Magnetocaloric Maxwell relation and magnetic response ratios

1. Result and conventions

A magnetic layer responds to a change of field in two coupled ways: its moment changes, and so does its entropy or its temperature. Four relations tie these responses together:

(1)  (∂S/∂H)_T = μ₀ (∂m/∂T)_H
(2)  (∂T/∂H)_S = −μ₀ (T/C_H) (∂m/∂T)_H
(3)  C_H − C_m = μ₀ T [(∂m/∂T)_H]² / (∂m/∂H)_T
(4)  χ_S/χ_T = C_m/C_H

The symbols have these meanings.

H is the applied magnetic field, uniform over the layer, in A/m.
m is the total moment of the layer along H, in A m².
S is the entropy of the whole layer, and U is its internal energy.
C_H = T(∂S/∂T)_H and C_m = T(∂S/∂T)_m are the heat capacities at fixed field and at fixed moment.
χ_T = (∂m/∂H)_T and χ_S = (∂m/∂H)_S are the isothermal and adiabatic responses of the total moment. They have the unit m³, and division by the volume of the layer makes them dimensionless.
m_T is short for (∂m/∂T)_H.

The reversible work done on the layer is μ₀H dm. The energy that the applied field would have in empty space is left out of U. The layer is clamped, so that its lattice dimensions are fixed and no mechanical work is done. Its composition is fixed too. "Adiabatic" means reversible and without heat exchange, hence at constant S.

2. Route A: a potential and its mixed derivative

Step A1. The potential.

For reversible changes the first and second laws give

dU = T dS + μ₀H dm.

The controlled variables are to be T and H, so both products are subtracted:

G = U − TS − μ₀Hm.

Its differential is

dG = dU − T dS − S dT − μ₀H dm − μ₀m dH
   = −S dT − μ₀m dH.

The coefficients are therefore first derivatives of one function:

(∂G/∂T)_H = −S,   (∂G/∂H)_T = −μ₀m.

Step A2. The Maxwell relation.

Where G has continuous second derivatives, the order of differentiation can be exchanged. Differentiating the first coefficient with respect to H and the second with respect to T gives

−(∂S/∂H)_T = −μ₀(∂m/∂T)_H,

which is relation (1).

Step A3. The adiabatic temperature change.

With (1), the entropy as a function of T and H has the differential

dS = (C_H/T) dT + μ₀ m_T dH.

Along an adiabat dS = 0, so that

dT/dH = −μ₀ T m_T/C_H,

which is relation (2). If m falls on heating at fixed field, m_T is negative. For C_H > 0 the layer then warms when the field is raised adiabatically, and its entropy falls when the field is raised isothermally.

Step A4. The difference of the heat capacities.

The moment as a function of T and H has the differential

dm = m_T dT + χ_T dH.

To hold m fixed during heating, the field must follow

(∂H/∂T)_m = −m_T/χ_T.

Inserting this path into dS and multiplying by T/dT gives

C_m = C_H + μ₀ T m_T · (−m_T/χ_T)
    = C_H − μ₀ T m_T²/χ_T,

which is relation (3).

Step A5. The ratio of the responses.

Along an adiabat the moment changes through the field and through the temperature:

χ_S = χ_T + m_T (∂T/∂H)_S
    = χ_T − μ₀ T m_T²/C_H.

Division by χ_T and use of (3) give

χ_S/χ_T = 1 − μ₀ T m_T²/(C_H χ_T)
        = 1 − (C_H − C_m)/C_H
        = C_m/C_H,

which is relation (4).

Which energy goes with which heat capacity

From dU = T dS + μ₀H dm it follows that

(∂U/∂T)_m = C_m,
(∂U/∂T)_H = C_H + μ₀H m_T.

The temperature slope of U at fixed field is thus not C_H unless H m_T = 0. The quantity whose slope at fixed field equals C_H is U − μ₀Hm, because d(U − μ₀Hm) = T dS − μ₀m dH.

3. Route A applied to a model oxide layer

The model is a magnetic oxide layer in a memory stack, with the formula unit La0.7Ca0.3MnO₃ and a starting temperature of 260 K. The formula serves to count atoms. All other parameters are assumed, so the results belong to the model.

Let the layer have N formula units, each with one moment that points along or against the field and has the assumed size μ = 4 μ_B. With x = m/(Nμ), the mean-field model takes

U = U_L(T) − ½ N k T_c x²,
S = S_L(T) + N k s(x),
s(x) = −½(1+x) ln[½(1+x)] − ½(1−x) ln[½(1−x)].

Here k is the Boltzmann constant and T_c = 250 K is an assumed ordering temperature. The lattice parts U_L and S_L belong to a constant heat capacity C_L, assumed to be 3k per atom. This makes C_L = 15 k per formula unit.

The equation of state follows from F = U − TS, for which dF = −S dT + μ₀H dm. Since s′(x) = −artanh x, the relation μ₀H = (∂F/∂m)_T becomes

μ₀μH = kT artanh x − kT_c x.

Differentiation at fixed H and at fixed T gives, with L = artanh x and D = T/(1−x²) − T_c,

m_T = −Nμ L/D,
χ_T = N μ₀μ²/(k D).

For T > T_c the quantity D is positive, because T/(1−x²) ≥ T. At fixed m the magnetic entropy does not change, so C_m = C_L for the whole layer. Relation (3) then yields

C_H = C_L + N k T L²/D.

At T = 260 K and μ₀H = 2 T the equation of state has the root x = 0.297. The model then gives

(∂S/∂(μ₀H))_T = m_T = −0.195 J/(mol K T)
C_m = 125 J/(mol K)
C_H = 130 J/(mol K)
(∂T/∂(μ₀H))_S = 0.388 K/T
χ_S/χ_T = 0.956

where a mole means a mole of formula units.

Finite isothermal step

Relation (1), integrated from zero field to H at fixed T, reads

ΔS = μ₀ ∫ m_T dH.

At fixed T the equation of state gives dH = kD dx/(μ₀μ). The factor D cancels, and x starts from 0 because T > T_c:

ΔS = −N k ∫₀ˣ artanh x′ dx′ = −N k w(x),
w(x) = ½(1+x) ln(1+x) + ½(1−x) ln(1−x).

This equals N k [s(x) − s(0)], the entropy difference read directly from the model. Raising μ₀H from zero to 2 T at 260 K gives ΔS = −0.373 J/(mol K).

Finite adiabatic step

Now the layer starts at T₀ = 260 K in zero field and exchanges no heat with the stack. Constant total entropy requires

C_L ln(T/T₀) = N k w(x),

and therefore

T = T₀ exp[N k w(x)/C_L].

This temperature and the equation of state together fix x at the final field. For μ₀H = 2 T they give x = 0.291 and a temperature rise of 0.744 K. Integrating relation (2) along the same adiabat gives the same rise.

How does the adiabatic temperature rise depend on the starting temperature above T_c? The plot shows T − T₀ for final fields μ₀H of 1, 2 and 4 T, each raised from zero, with T_c = 250 K, μ = 4 μ_B and C_L = 15 k per formula unit held fixed. The rise is largest close to T_c and falls as the layer starts warmer, while a higher final field gives a larger rise at every starting temperature shown.

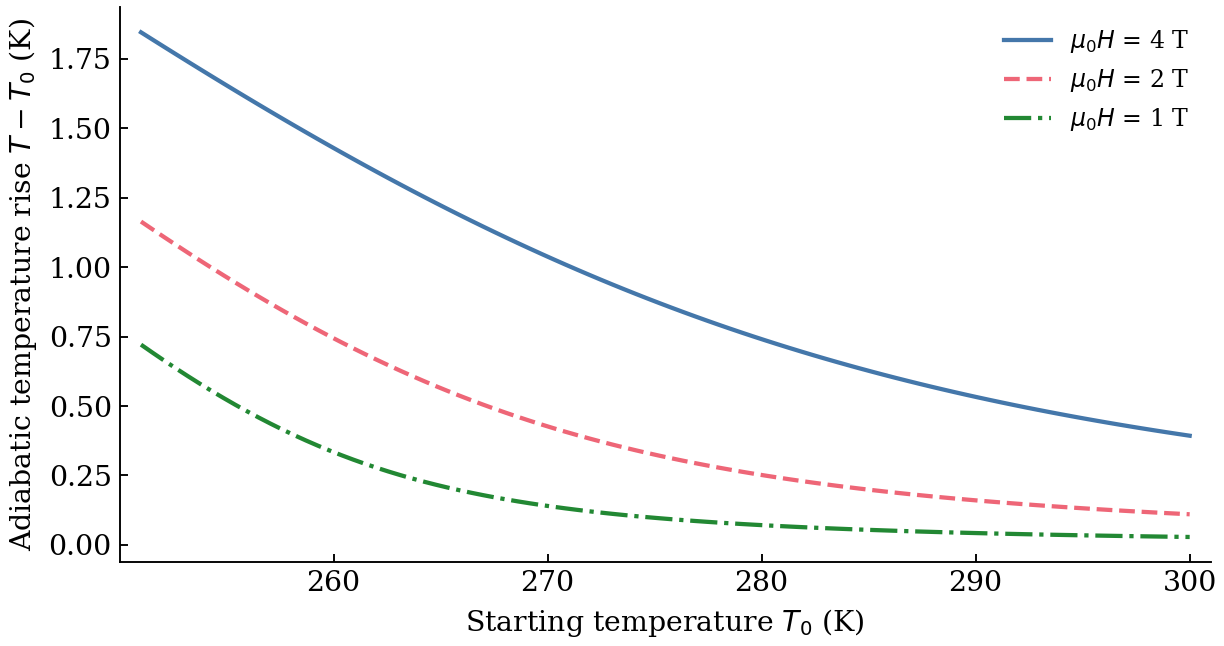

4. Route B: fluctuations in the canonical ensemble

This route starts from the probabilities of microstates. It uses neither G nor the exchange of mixed derivatives.

Step B1. States and probabilities.

Let the zero-field Hamiltonian commute with the operator of the total moment along H. The two then have common eigenstates i, with zero-field energy ε_i and moment M_i. In the field the energy of state i is

η_i = ε_i − μ₀H M_i.

The ε_i and M_i do not depend on T or H. In equilibrium with a heat bath,

p_i = exp(−η_i/kT)/Z,   Z = Σ exp(−η_i/kT).

Angle brackets denote averages with p_i, and δ marks a deviation from the average. The thermodynamic moment is m = ⟨M⟩.

Step B2. How the probabilities shift.

The logarithm of p_i is −η_i/kT − ln Z. For small changes of T and H its differential is

d ln p_i = η_i dT/(kT²) + μ₀M_i dH/(kT) − d ln Z.

The probabilities sum to 1, so the average of d ln p_i vanishes. This fixes d ln Z as the average of the first two terms. Subtracting it leaves

dp_i = p_i [δη_i dT/(kT²) + μ₀ δM_i dH/(kT)].

Step B3. How the moment and the entropy shift.

Three second moments of the fluctuations are needed:

a = ⟨δη²⟩,   b = ⟨δη δM⟩,   c = ⟨δM²⟩.

The change of the average moment is dm = Σ M_i dp_i, hence

(5)  dm = b dT/(kT²) + μ₀ c dH/(kT).

The entropy is S = −k Σ p_i ln p_i. Because Σ dp_i = 0, its differential is −k Σ ln p_i dp_i. Inserting ln p_i turns this into T dS = Σ η_i dp_i, and so

(6)  T dS = a dT/(kT²) + μ₀ b dH/(kT).

Step B4. The Maxwell relation.

The coefficients of (5) and (6) are the four responses:

m_T = b/(kT²),
χ_T = μ₀ c/(kT),
C_H = a/(kT²),
(∂S/∂H)_T = μ₀ b/(kT²).

The first and the last contain the same covariance b. Hence (∂S/∂H)_T = μ₀ m_T, which is relation (1). In this route the relation expresses the symmetry ⟨δη δM⟩ = ⟨δM δη⟩.

Step B5. The adiabatic temperature change.

Setting dS = 0 in (6) gives

(∂T/∂H)_S = −μ₀ T b/a.

Since b/a = m_T/C_H, this is relation (2).

Step B6. The difference of the heat capacities.

Setting dm = 0 in (5) gives dH/dT = −b/(μ₀ c T). With this path, (6) becomes

C_m = (a − b²/c)/(kT²).

The difference from C_H is therefore

C_H − C_m = b²/(c kT²).

The right-hand side of (3), written with the same fluctuations, is

μ₀ T · [b/(kT²)]² · kT/(μ₀ c) = b²/(c kT²),

so relation (3) holds.

Step B7. The ratio of the responses.

Inserting the adiabatic path of step B5 into (5) gives

χ_S = μ₀ (c − b²/a)/(kT).

Both ratios can now be formed:

χ_S/χ_T = 1 − b²/(ac),
C_m/C_H = 1 − b²/(ac).

They are equal, which is relation (4).

The quantity r = b/√(ac) is the correlation coefficient between the energy η and the moment M. The common ratio is 1 − r². By the Cauchy–Schwarz inequality r² ≤ 1, so that

0 ≤ C_m/C_H = χ_S/χ_T ≤ 1.

If energy and moment fluctuate without correlation, b = 0. The ratio is then 1, and both the isothermal entropy slope and the adiabatic temperature slope vanish. If η is a linear function of M with nonzero slope, r² = 1. The moment then does not respond to an adiabatic change of field, to first order in dH.

5. Route B applied to a cluster of four moments

A cluster small enough to list all its states tests the fluctuation formulas. It has four moments of unit size, each along or against the field, and the zero-field energy ε = −M²/8. This is the magnetic energy of section 3 for N = 4, with kT_c = 1 and μ = 1. There is no lattice part. Reduced units with k = μ₀ = 1 are used.

The states are

M = +4 or −4: 1 state each, ε = −2
M = +2 or −2: 4 states each, ε = −1/2
M = 0: 6 states, ε = 0

At the assumed values T = 1.5 and H = 0.6, the sums over these states give

a = 3.59
b = −3.62
c = 4.05

The covariance b is negative, so the cluster warms when the field is raised adiabatically. The formulas of steps B4 to B7 yield

C_H = 1.60
C_m = 0.155
χ_T = 2.70
χ_S = 0.262
(∂T/∂H)_S = 1.51
1 − b²/(ac) = 0.0970

The two constrained responses can also be found without covariances. For χ_S, the field is shifted by ±0.001, the temperature that restores the original entropy is solved for, and the difference of the two moments is divided by the difference of the fields. This gives χ_S = 0.262. For C_m, the temperature is shifted by ±0.001, and the field that restores the original moment is solved for. The difference of the two entropies, multiplied by T and divided by the difference of the temperatures, gives C_m = 0.155. Both agree with the values from the fluctuations.

6. What each route assumes

Common to both routes

The layer is in equilibrium at each stage, and the field changes reversibly. The moment is then a single-valued function of T and H, without hysteresis. The field is uniform, the work is μ₀H dm, and lattice dimensions and composition are fixed. The derivatives in (1) to (4) must exist, which excludes a point where m or S jumps. Relation (2) needs C_H ≠ 0, relation (3) needs χ_T ≠ 0, and relation (4) needs both.

Route A

Route A assumes the first and second laws and a potential G(T, H) with continuous second derivatives. It says nothing about microstates. The Hamiltonian need not commute with the moment, and the energy levels may depend on the field in any way consistent with the work term.

In return, the route by itself gives no signs. Relation (3) shows that C_H ≥ C_m if χ_T > 0, but the positive sign of χ_T has to come from elsewhere.

The route carries over to a layer at constant pressure P that is free to expand. The work then includes −P dV, and U is replaced by U + PV. At dP = 0 this quantity has the differential T dS + μ₀H dm, so steps A1 to A5 can be repeated line by line. All derivatives and heat capacities are then taken at constant P.

Route B

Route B assumes canonical probabilities and the entropy −k Σ p_i ln p_i. It further assumes that the zero-field Hamiltonian commutes with the total moment, that each level is linear in H, and that ε_i and M_i do not depend on temperature. The sums over states must converge and allow differentiation term by term.

These stronger premises give more. Variances are not negative, so C_H ≥ 0 and χ_T ≥ 0 follow, and with them the bounds on the ratio in (4). A level with a term in H² lies outside step B2 as written, because its derivative with respect to H is no longer −μ₀M_i with a fixed M_i. Route A still covers such a layer if its premises hold.

The mean-field model and the two routes

The equation of state in section 3 follows from a given U and S, and Route A applies to it directly. Its moments feel a mean field that depends on x, and hence on T and H. The energy levels of a single moment in that mean field therefore violate the premise of fixed ε_i. Route B has to be applied to the states of the whole interacting system, as is done for the cluster in section 5.